\section*{Premises and conventions}

I take a model point defect in a gate oxide that has an orbital doublet and four neighbours at the corners of a square. I want the shape of its two energy surfaces when a bond stretch and an in-plane bend compete for the distortion. My premises are these.

\begin{enumerate}
\item In the reference structure the defect sits at the origin. Neighbours 1, 2, 3 and 4 sit at $(d,0,0)$, $(0,d,0)$, $(-d,0,0)$ and $(0,-d,0)$. The site group is $C_{4v}$ with its axis along $z$, and the mirror planes $xz$ and $yz$ contain the neighbours.
\item The electronic level is a doublet of two real orthonormal states $|x\rangle$ and $|y\rangle$, which transform like the coordinates $x$ and $y$. Spin-orbit coupling and magnetic fields are left out, so the electronic Hamiltonian $\hat H$ is real. It includes the repulsion of the nuclei.
\item Two displacement coordinates, $Q_1$ and $Q_2$, are varied. All others keep their reference values, so ``minimum'' and ``saddle'' below refer to the $(Q_1,Q_2)$ plane.
\item The states $|x\rangle$ and $|y\rangle$ are those of the reference structure and stay fixed as the nuclei move. The energies are the eigenvalues of the $2\times2$ matrix $H(Q_1,Q_2)$ of $\hat H$ in this basis. Its elements are expanded to second order in the coordinates.
\end{enumerate}

The problem is static: the nuclear kinetic energy does not enter. With unit vectors $\hat{\mathbf x}$ and $\hat{\mathbf y}$, I define the coordinates by the neighbour displacements
\begin{equation}
\mathbf u_1=\tfrac12\left(Q_1\hat{\mathbf x}+Q_2\hat{\mathbf y}\right),\quad
\mathbf u_2=\tfrac12\left(Q_2\hat{\mathbf x}-Q_1\hat{\mathbf y}\right),\quad
\mathbf u_3=-\mathbf u_1,\quad \mathbf u_4=-\mathbf u_2 .
\label{eq:disp}
\end{equation}
The sum of the squared displacements is then $Q_1^2+Q_2^2$. For $Q_1>0$ the neighbours on the $x$ axis move outward and those on the $y$ axis move inward, which is the stretch. For $Q_2\neq0$ each neighbour moves at right angles to its bond, which is the bend.

\section*{How the coordinates and states transform}

The group is generated by the quarter turn $C$, which takes $\hat{\mathbf x}\to\hat{\mathbf y}$ and $\hat{\mathbf y}\to-\hat{\mathbf x}$, and the reflection $M$, which takes $\hat{\mathbf y}\to-\hat{\mathbf y}$. It is therefore enough to follow these two.

The quarter turn carries neighbour 1 to site 2 and turns its displacement into
\begin{equation}
C\mathbf u_1=\tfrac12\left(Q_1\hat{\mathbf y}-Q_2\hat{\mathbf x}\right)=-\mathbf u_2 .
\end{equation}
It carries neighbour 2 to site 3 with the displacement $C\mathbf u_2=\tfrac12(Q_2\hat{\mathbf y}+Q_1\hat{\mathbf x})=-\mathbf u_3$. The other two sites follow by reversing both sides. Hence $C$ reverses both coordinates.

The reflection leaves neighbour 1 in place and changes its displacement to $\tfrac12(Q_1\hat{\mathbf x}-Q_2\hat{\mathbf y})$. It carries neighbour 2 to site 4 with the displacement $\tfrac12(Q_2\hat{\mathbf x}+Q_1\hat{\mathbf y})$, which is what \eqref{eq:disp} gives for $\mathbf u_4$ after $Q_2\to-Q_2$. Hence
\begin{equation}
C:(Q_1,Q_2)\to(-Q_1,-Q_2),\qquad M:(Q_1,Q_2)\to(Q_1,-Q_2).
\label{eq:qtrans}
\end{equation}
With $M$ as the reference mirror, $Q_1$ belongs to $b_1$ and $Q_2$ to $b_2$.

On the doublet, $C|x\rangle=|y\rangle$, $C|y\rangle=-|x\rangle$, $M|x\rangle=|x\rangle$ and $M|y\rangle=-|y\rangle$. The corresponding matrices are
\begin{equation}
D(C)=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad
D(M)=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}

\section*{The matrix to second order}

A real symmetric $2\times2$ matrix has three independent elements, so I can write
\begin{equation}
H=h_0\begin{pmatrix}1&0\\0&1\end{pmatrix}+h_z\sigma_z+h_x\sigma_x,\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},
\end{equation}
where $h_0$, $h_z$ and $h_x$ are functions of $Q_1$ and $Q_2$. Moving electrons and nuclei together by a symmetry operation $g$ leaves the Hamiltonian unchanged. In the fixed basis this means
\begin{equation}
H(gQ)=D(g)\,H(Q)\,D(g)^{T}.
\label{eq:inv}
\end{equation}
Multiplying out the matrices, I find that $C$ reverses the sign of both $\sigma_z$ and $\sigma_x$, while $M$ keeps $\sigma_z$ and reverses $\sigma_x$. With \eqref{eq:qtrans}, condition \eqref{eq:inv} becomes
\begin{align}
h_0(-Q_1,-Q_2)&=h_0(Q_1,Q_2), & h_0(Q_1,-Q_2)&=h_0(Q_1,Q_2),\\
h_z(-Q_1,-Q_2)&=-h_z(Q_1,Q_2), & h_z(Q_1,-Q_2)&=h_z(Q_1,Q_2),\\
h_x(-Q_1,-Q_2)&=-h_x(Q_1,Q_2), & h_x(Q_1,-Q_2)&=-h_x(Q_1,Q_2).
\end{align}
Combining the two conditions in each line gives the parities. The function $h_0$ is even in both coordinates, $h_z$ is odd in $Q_1$ and even in $Q_2$, and $h_x$ is even in $Q_1$ and odd in $Q_2$.

The monomials available to second order are $1$, $Q_1$, $Q_2$, $Q_1^2$, $Q_1Q_2$ and $Q_2^2$. Of these, $h_z$ can contain $Q_1$ alone, $h_x$ can contain $Q_2$ alone, and $h_0$ can contain $1$, $Q_1^2$ and $Q_2^2$. Every second-order term that would split or mix the doublet is thus excluded by symmetry. I put the energy of the reference structure at zero and obtain
\begin{equation}
H=\left(\tfrac12K_1Q_1^2+\tfrac12K_2Q_2^2\right)\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}F_1Q_1&F_2Q_2\\F_2Q_2&-F_1Q_1\end{pmatrix}.
\label{eq:H}
\end{equation}
I take $K_1>0$ and $K_2>0$ as a further premise. If a slope $F_i$ is negative, I reverse the sign of its coordinate, which changes no parity. So I may take $F_i\ge0$.

\section*{The two sheets}

The square of the second matrix in \eqref{eq:H} is $(F_1^2Q_1^2+F_2^2Q_2^2)$ times the unit matrix, and its trace is zero. Its eigenvalues are therefore opposite square roots of that factor, and the energies are
\begin{equation}
E_\pm=\tfrac12K_1Q_1^2+\tfrac12K_2Q_2^2\pm\sqrt{F_1^2Q_1^2+F_2^2Q_2^2}.
\label{eq:sheets}
\end{equation}

For now let both slopes be positive. I define two energies and two scaled coordinates,
\begin{equation}
E_i=\frac{F_i^2}{2K_i},\qquad X_i=F_iQ_i,\qquad i=1,2 .
\label{eq:Ei}
\end{equation}
Then $\tfrac12K_iQ_i^2=K_iX_i^2/(2F_i^2)=X_i^2/(4E_i)$. In polar form, $X_1=\rho\cos\varphi$ and $X_2=\rho\sin\varphi$, the square root in \eqref{eq:sheets} is $\rho$, and
\begin{equation}
E_\pm=\frac{\rho^2}{4S(\varphi)}\pm\rho,\qquad
\frac1{S(\varphi)}=\frac{\cos^2\varphi}{E_1}+\frac{\sin^2\varphi}{E_2}.
\label{eq:polar}
\end{equation}
The sheets differ by $2\rho$ and so meet at the single point $\rho=0$. The upper sheet rises from there in every direction.

For the lower sheet I complete the square:
\begin{equation}
E_-=\frac{\left(\rho-2S\right)^2}{4S}-S .
\label{eq:square}
\end{equation}
Along each ray the lowest energy is $-S(\varphi)$, reached at $\rho=2S(\varphi)$. These points form a closed valley around the intersection. By \eqref{eq:polar}, $E_-$ is negative for $0<\rho<4S$. Since $S$ is at least the smaller of $E_1$ and $E_2$, the intersection is a local maximum of the lower sheet. Its slope along each outgoing ray is $-1$ in the scaled coordinates, so the maximum is a cone point and not a smooth one.

\section*{Stationary points}

Away from $\rho=0$ the lower sheet is smooth, and I can set both polar derivatives to zero:
\begin{equation}
\frac{\partial E_-}{\partial\rho}=\frac{\rho}{2S}-1=0,\qquad
\frac{\partial E_-}{\partial\varphi}=\frac{\rho^2}{4}\left(\frac1{E_2}-\frac1{E_1}\right)\sin2\varphi=0 .
\label{eq:stat}
\end{equation}
For $E_1\neq E_2$ the second condition leaves $\varphi=0,\ \pi/2,\ \pi,\ 3\pi/2$. There are four stationary points, two on each axis. On the $Q_1$ axis $S=E_1$ and $\rho=2E_1$, so $|Q_1|=2E_1/F_1=F_1/K_1$. The $Q_2$ axis follows by exchange of labels:
\begin{align}
(Q_1,Q_2)&=\left(\pm F_1/K_1,\,0\right), & E_-&=-E_1,\label{eq:p1}\\
(Q_1,Q_2)&=\left(0,\,\pm F_2/K_2\right), & E_-&=-E_2.\label{eq:p2}
\end{align}

To find their nature I expand the square root in the small coordinate. Near $Q_1=F_1/K_1$,
\begin{equation}
\sqrt{F_1^2Q_1^2+F_2^2Q_2^2}=F_1Q_1+\frac{F_2^2Q_2^2}{2F_1Q_1}+O(Q_2^4).
\end{equation}
At the stationary point the curvature across the axis is $K_2-F_2^2K_1/F_1^2$. Since $F_2^2K_1/F_1^2=K_2E_2/E_1$, the two curvatures there are
\begin{equation}
\frac{\partial^2E_-}{\partial Q_1^2}=K_1,\qquad
\frac{\partial^2E_-}{\partial Q_2^2}=K_2\left(1-\frac{E_2}{E_1}\right).
\label{eq:c1}
\end{equation}
The mixed derivative vanishes because $E_-$ is even in $Q_2$. The point at $Q_1=-F_1/K_1$ has the same curvatures because $E_-$ is also even in $Q_1$. Exchanging labels gives, at the points \eqref{eq:p2},
\begin{equation}
\frac{\partial^2E_-}{\partial Q_2^2}=K_2,\qquad
\frac{\partial^2E_-}{\partial Q_1^2}=K_1\left(1-\frac{E_1}{E_2}\right).
\label{eq:c2}
\end{equation}

If $E_1>E_2$, both curvatures in \eqref{eq:c1} are positive and those in \eqref{eq:c2} have opposite signs. The two points on the $Q_1$ axis are minima and the two on the $Q_2$ axis are saddles. If $E_2>E_1$, the roles are exchanged. The minima thus lie on the axis with the larger $E_i$. A larger slope $F_i$ or a larger displacement $F_i/K_i$ does not by itself decide the matter.

\section*{The barrier}

Let $E_1>E_2$. By the barrier I mean the following. For each continuous path on the lower sheet from one minimum to the other I note the highest energy, and I take the smallest such value over all paths, measured from the minima.

First I bound it from below. The minima have opposite signs of $Q_1$, so every path crosses the line $Q_1=0$. On that line $S=E_2$ and $\rho=|X_2|$, and \eqref{eq:square} gives
\begin{equation}
E_-(0,Q_2)=\frac{\left(|X_2|-2E_2\right)^2}{4E_2}-E_2\ \ge\ -E_2 .
\label{eq:bound}
\end{equation}
No path stays below $-E_2$ throughout.

Next I give a path that reaches no higher. I follow the valley $\rho=2S(\varphi)$ from $\varphi=0$ to $\varphi=\pi$, where the energy is $-S(\varphi)$. By \eqref{eq:polar}, $1/S$ is an average of $1/E_1$ and $1/E_2$ with weights $\cos^2\varphi$ and $\sin^2\varphi$, so $E_2\le S\le E_1$. The highest energy on the path is $-E_2$, at the saddle $\varphi=\pi/2$. The bound is attained. With the labels exchanged for $E_2>E_1$, the barrier is
\begin{equation}
\Delta=|E_1-E_2| .
\label{eq:barrier}
\end{equation}

The electronic state turns along this path. In polar form the second matrix in \eqref{eq:H} is $\rho(\cos\varphi\,\sigma_z+\sin\varphi\,\sigma_x)$, and direct multiplication shows that its eigenvector for $-\rho$ is
\begin{equation}
|-\rangle=-\sin\frac{\varphi}{2}\,|x\rangle+\cos\frac{\varphi}{2}\,|y\rangle .
\end{equation}
The state is $|y\rangle$ at the minimum with $Q_1>0$, an equal mixture of both at the saddle, and $|x\rangle$ up to a sign at the other minimum.

\section*{Two limiting cases}

\textbf{Equal energies.} If $E_1=E_2$, then $S=E_1$ for every $\varphi$, and the valley has the same energy $-E_1$ all the way round. The four separate stationary points are replaced by a trough,
\begin{equation}
F_1^2Q_1^2+F_2^2Q_2^2=4E_1^2,
\end{equation}
which is an ellipse with semi-axes $F_1/K_1$ and $F_2/K_2$. The barrier is zero, in agreement with \eqref{eq:barrier}.

\textbf{One slope zero.} If $F_2=0$ and $F_1>0$, the coordinate $X_2$ is no longer usable, and I return to \eqref{eq:H}. The matrix is diagonal for all $Q_1$ and $Q_2$, so $|x\rangle$ and $|y\rangle$ do not mix. Completing the square gives their energies,
\begin{equation}
E_{x,y}=\tfrac12K_1\left(Q_1\pm\frac{F_1}{K_1}\right)^2+\tfrac12K_2Q_2^2-E_1,
\end{equation}
with the upper sign for $|x\rangle$. These are two uncoupled displaced paraboloids, the $E\times b_1$ problem. They cross along the whole line $Q_1=0$. The lowest point of that line is the origin, at a height $E_1$ above the minima. As $F_2\to0$ in the coupled problem, the saddles at $Q_2=\pm F_2/K_2$ move to this same point and $\Delta$ tends to the same height.

\section*{Numerical illustration: stretch against bend in the oxide defect}

For the model defect I assume a stretch with $K_1=$ 12 eV/\AA$^2$ and $F_1=$ 2.4 eV/\AA, and a bend with $K_2=$ 5 eV/\AA$^2$ and $F_2=$ 1.2 eV/\AA. All four are assumed parameters, and the results belong to this model. Equation \eqref{eq:Ei} gives $E_1=$ 0.240 eV and $E_2=$ 0.144 eV. The stretch has the larger energy, so the minima lie on the $Q_1$ axis and the saddles on the $Q_2$ axis.

\begin{center}
\begin{tabular}{lcc}
\hline
 & minima & saddles\\
\hline
distance from the origin (\AA) & 0.200 & 0.240\\
energy $E_-$ (eV) & −0.240 & −0.144\\
curvature along $Q_1$ (eV/\AA$^2$) & 12 & −8.00\\
curvature along $Q_2$ (eV/\AA$^2$) & 2.00 & 5\\
gap $E_+-E_-$ (eV) & 0.960 & 0.576\\
\hline
\end{tabular}
\end{center}

The gap is $2\rho$, which equals $4E_1$ at the minima and $4E_2$ at the saddles. At a minimum each neighbour has moved by $|Q_1|/2=$ 0.100 \AA\ along its bond. The saddles lie farther from the origin than the minima, although they are higher in energy: the order follows $E_i$ and not the displacement.

The barrier is $\Delta=$ 0.0960 eV. Without the bend coupling it would be $E_1=$ 0.240 eV, so the way round the intersection lowers the pass by $E_2$. Halfway in angle, at $\varphi=\pi/4$, the valley passes through $Q_1=$ 0.106 \AA\ and $Q_2=$ 0.212 \AA\ with the energy −0.180 eV, which lies between the energies of the minimum and the saddle.

With $K_1$, $K_2$ and $F_1$ held, the condition $E_2=E_1$ reads $F_2=F_1\sqrt{K_2/K_1}=$ 1.55 eV/\AA. At this slope the model defect has a trough. Above it the minima lie on the bend axis and the saddles on the stretch axis.

This exchange of minima and saddles shows in the valley energy $-S(\varphi)$, plotted over half a turn around the intersection for $F_2=$ 1.2 eV/\AA, 1.55 eV/\AA\ and 1.8 eV/\AA, with $K_1$, $K_2$ and $F_1$ held at the values above. At the bend axis, $\varphi=\pi/2$, the smallest slope gives a pass and the largest a minimum, while the valley between them is level. All three valleys stay below the energy of the intersection, which is marked at zero.

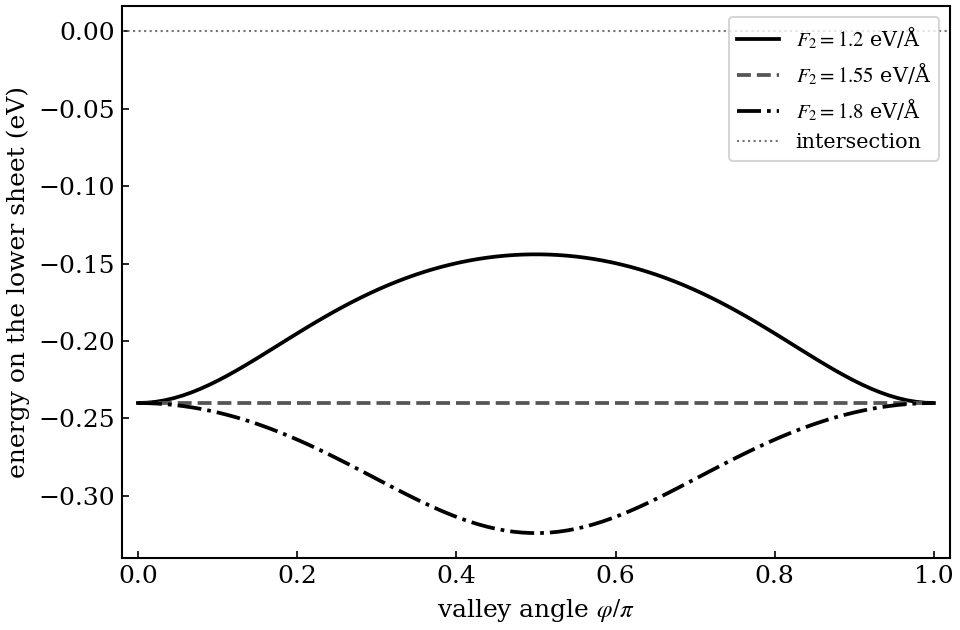

